Boron dose through a growing barrier: response to changed conditions

The question

A boron glass lies on an undoped oxide barrier, and the barrier lies on silicon. The barrier is initially 5 nm thick. The ambient contains hydrogen and an oxidant, and oxidation of the silicon thickens the barrier during a run of 6000 s at 1200 K. How does the boron dose delivered to the silicon respond when one of the following conditions is changed and the others are held?

(a) The initial barrier is twice as thick.
(b) The barrier grows twice as fast.
(c) The barrier does not grow.
(d) The run lasts twice as long.
(e) The hydrogen is removed.
(f) The temperature is raised by 25 K.

For each change, the sign and bounds on the size are found first by reasoning, and the value then follows by calculation.

The model and its conventions

Let z measure distance into the barrier from its glass side. The barrier thickness at time t is

x(t) = x0 + v t,

with constant growth rate v. New oxide forms at the silicon side, so the existing oxide is at rest in the coordinate z, and boron moves through it by diffusion alone. The diffusivity Db is uniform. The boron concentration in the barrier is Cb at z = 0 and zero at z = x(t). Both boundary values are held throughout the run. The clock starts when the initial barrier already carries its quasi-steady profile.

The dose Q is the number of boron atoms per unit area that have crossed into the silicon since t = 0. Because the oxide concentration is zero at the moving silicon interface, the advancing interface incorporates no boron into new oxide. The diffusive flux at that interface is therefore the full rate of delivery.

The model system has these assumed parameters: Db = 10⁻¹⁴ cm²/s with hydrogen present, v = 0.002 nm/s and Cb = 10¹⁹ cm⁻³. Hydrogen enters the model through Db alone: its removal divides Db by an assumed factor of 4 and leaves v and Cb unchanged. All doses below are results of this model.

The transmitted dose

In the quasi-steady state the profile is a straight line from Cb to zero, and the flux is

J(t) = Db Cb / (x0 + v t).

Integration from 0 to t gives

Q = (Db Cb / v) ln(1 + v t / x0).

Define the relative growth s = v t / x0. The dose can then be written as a product,

Q = (Db Cb t / x0) F(s), with F(s) = ln(1 + s) / s.

The first factor is the dose through a barrier that stays at x0. The second is the reduction caused by growth. Since

F(s) = ∫₀¹ du / (1 + s u),

and the integrand falls with s at every u > 0, F decreases as s increases. It tends to 1 as s tends to 0. The product s F(s) = ln(1 + s), on the other hand, increases with s. These two monotonic properties supply the bounds used below.

As long as the quasi-steady state holds, each doubling of the barrier thickness adds the same dose, (Db Cb / v) ln 2, but takes twice as long as the doubling before it.

The condition on the growth rate

The straight profile requires diffusion across the barrier to be fast compared with its thickening. The measure is

P = v x(t) / Db,

and the quasi-steady result holds for P ≪ 1. The first correction shows what this condition means for the dose. With ξ = z / x(t), try

C = Cb [1 − ξ + (P/6)(ξ³ − ξ)].

This has the required values at ξ = 0 and ξ = 1. In the diffusion equation ∂C/∂t = Db ∂²C/∂z², the straight part contributes Cb v z / x² to the left side. The cubic part contributes the same amount to the right side. What remains is of second order in v. The flux at the silicon side is

J = Db Cb / x − Cb v / 3 = (Db Cb / x)(1 − P/3).

If the initial profile also has this corrected form, integration lowers the dose by Cb v t / 3 to this order. The lost fraction of the quasi-steady dose is

δ = v² t / [3 Db ln(1 + s)].

P rises throughout a run with growth, so its final value tests the whole run. The criterion adopted here is a final P below 0.15. The quasi-steady formula gives the quoted dose ratios, and δ is reported beside them.

The reference run

The barrier grows by 12 nm, so s = 2.40 and the final thickness is 17 nm. The dose is

Q = 6.12 × 10¹⁴ cm⁻².

The final P is 0.034, which meets the criterion, and δ is 0.65%.

Small changes: the sensitivities

For small changes the useful quantity is the logarithmic derivative, the fractional change in dose per fractional change in a parameter. Define

σ = s / [(1 + s) ln(1 + s)].

Differentiation of the dose formula gives

∂ln Q / ∂ln Db = 1,
∂ln Q / ∂ln Cb = 1,
∂ln Q / ∂ln t = σ,
∂ln Q / ∂ln x0 = −σ,
∂ln Q / ∂ln v = σ − 1.

The logarithm is the integral of 1/(1 + u) from 0 to s, and the integrand exceeds 1/(1 + s) until the end point. Hence ln(1 + s) > s/(1 + s), and σ lies between 0 and 1 for s > 0. The signs follow: more diffusivity, more concentration or more time raises the dose, while a thicker initial barrier or faster growth lowers it.

In the reference run σ = 0.577. A thickness increase of 1% therefore lowers the dose by 0.577%, and a growth-rate increase of 1% lowers it by 0.423%, both to first order. The changes in the question are larger, so they need the full formula.

(a) Twice the initial thickness

Reasoning. A thicker barrier carries less flux at every instant, so the dose falls. It does not fall to half. The same growth is now added to a thicker starting layer, and the thickness ratio of the two barriers drops below 2 once growth begins. The dose ratio must lie between 1/2 and 1.

Calculation. Doubling x0 halves s while Db Cb / v stays fixed:

Q′/Q = ln(1 + s/2) / ln(1 + s) = 0.644.

The dose falls by 35.6%. The formula also shows how to recover it. Thickness and time enter through the ratio t/x0, so doubling the time as well restores the original dose. The final P of that longer run is 0.068, still within the criterion.

(b) Twice the growth rate

Reasoning. The two runs start with the same flux. At every later time the faster-growing barrier is thicker, so the dose falls. At any instant its thickness x0 + 2vt is less than twice x0 + vt, so its flux exceeds half the reference flux. The dose ratio again lies between 1/2 and 1.

Calculation. The prefactor is halved and s is doubled:

Q′/Q = ln(1 + 2s) / [2 ln(1 + s)] = 0.718.

The dose falls by 28.2%. This is a smaller loss than in (a), where the flux is reduced from the first instant. The final P rises to 0.12.

(c) No growth

Reasoning. Without growth the flux keeps its initial value. In the reference run it falls from that value to the fraction 1/(1 + s) of it. The average reference flux lies between these limits, so stopping the growth raises the dose by a factor between 1 and 1 + s, here 3.40.

Calculation. The limit v → 0 of the dose formula is Db Cb t / x0. Therefore

Q′/Q = s / ln(1 + s) = 1/F(s) = 1.96.

The growing barrier thus withholds 49.0% of the dose that a barrier of constant thickness would have passed in the same time.

(d) Twice the time

Reasoning. The second half of the longer run adds boron, so the dose rises. Its flux is lower than that of the first half because the barrier is thicker. The second half therefore adds less than the first, and the dose ratio lies between 1 and 2.

Calculation. The prefactor stays fixed and s is doubled:

Q′/Q = ln(1 + 2s) / ln(1 + s) = 1.44.

The second 6000 s add 43.6% of the dose delivered by the first.

To double the dose, the logarithm itself must double. This requires 1 + s′ = (1 + s)², or

t′/t = 2 + s = 4.40.

The required time factor exceeds 2 by the relative growth of the original run.

(e) Hydrogen removed

Reasoning. In the model, removal of hydrogen lowers Db and leaves the thickness history unchanged. At every instant the flux is lower by the same factor. The dose must fall by that factor too, whatever the value of s.

Calculation. With the assumed factor f = 4,

Q′/Q = 1/f = 0.250.

The final P rises by the factor f, to 0.14. It remains within the criterion.

Can a longer run recover the lost dose? The quasi-steady formula would require

ln(1 + s′) = f ln(1 + s), or t′/t = [(1 + s)^f − 1] / s = 55.3.

The barrier would then be 668 nm thick, and P would be 5.35. This exceeds 1, so the premise of the formula fails and the calculated time is not a valid prediction.

A valid bound follows from the adopted criterion. Without hydrogen, the thickness may grow to the limiting value xm = Pmax Db / (f v), where Pmax = 0.15. This is 18.8 nm. The dose accumulated by then is

Qm = [Db Cb / (f v)] ln(xm / x0) = 0.270 Q.

Within the criterion, extra time therefore cannot restore the reference dose. Multiplying Cb by f would restore it, because Q contains the product Db Cb.

(f) A higher temperature

Reasoning. Let Db and v follow Arrhenius laws with assumed activation energies ED = 3.5 eV and Ev = 2 eV, and let Cb stay fixed. Heating raises both rates, and their effects on the dose oppose each other. Faster diffusion multiplies the dose by the full factor fD = Db′/Db. Faster growth, by the factor fv = v′/v, takes part of this gain away. The monotonic properties of F and sF give

fD/fv < Q′/Q < fD.

Since ED > Ev, the lower bound exceeds 1, and the dose rises.

A closer estimate uses the sensitivities. The local activation energy of the dose is

EQ = ED − (1 − σ) Ev = 2.65 eV.

For the temperatures T and T′, this predicts a factor

exp[EQ (1/(kB T) − 1/(kB T′))] = 1.69.

The estimate is an upper bound. To see this, write 1/σ = (1 + 1/s) ln(1 + s). Its derivative is [s − ln(1 + s)]/s², which is positive, so σ falls as s increases. Heating increases s, hence EQ falls along the path from T to T′. Keeping its initial value overstates the gain.

Calculation. The factors are fD = 2.00 and fv = 1.48. The full formula gives

Q′/Q = (fD/fv) ln(1 + fv s) / ln(1 + s) = 1.67.

The dose rises by 66.7%.

The responses together

Each line gives the dose ratio, the final P and the correction δ for the changed run.

(a) Initial thickness doubled: ratio 0.644; P = 0.044; δ = 1.0%.
(b) Growth rate doubled: ratio 0.718; P = 0.12; δ = 1.8%.
(c) Growth stopped: ratio 1.96; P = 0; δ = 0.
(d) Time doubled: ratio 1.44; P = 0.058; δ = 0.91%.
(e) Hydrogen removed: ratio 0.250; P = 0.14; δ = 2.6%.
(f) Temperature raised: ratio 1.67; P = 0.034; δ = 0.58%.

The pattern follows from where each parameter enters. Db multiplies the flux at every instant and passes its full factor to the dose. Initial thickness and time act through the logarithm, which weakens their effect. Growth rate acts through both the prefactor and the logarithm, and these two contributions partly cancel.

How does each change make itself felt in the course of a run? The quasi-steady dose is plotted against time up to 6000 s for the reference run (x0 = 5 nm, v = 0.002 nm/s, Db = 10⁻¹⁴ cm²/s, Cb = 10¹⁹ cm⁻³) and for changes (a), (b), (c), (e) and (f), each made with the other conditions held. Changes (a), (e) and (f) alter the slope from the start, whereas (b) and (c) leave the reference curve only gradually, and the straight line without growth finally overtakes the curve for the higher temperature.

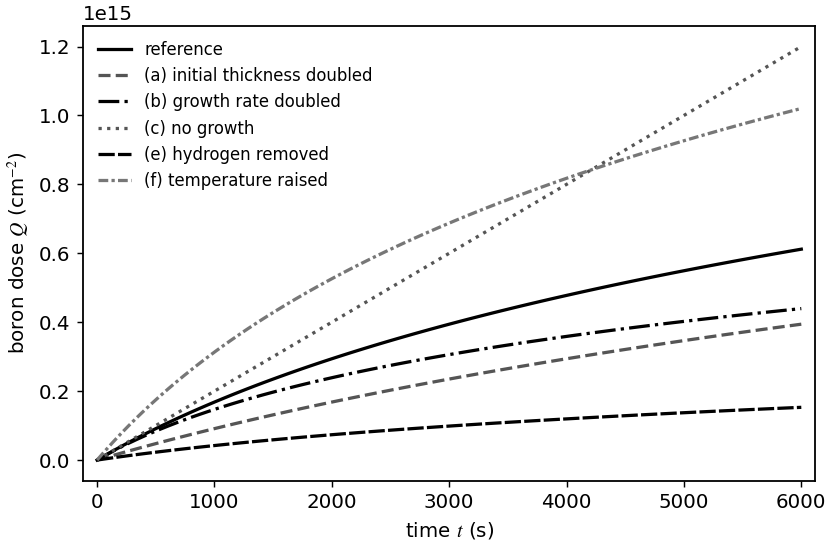

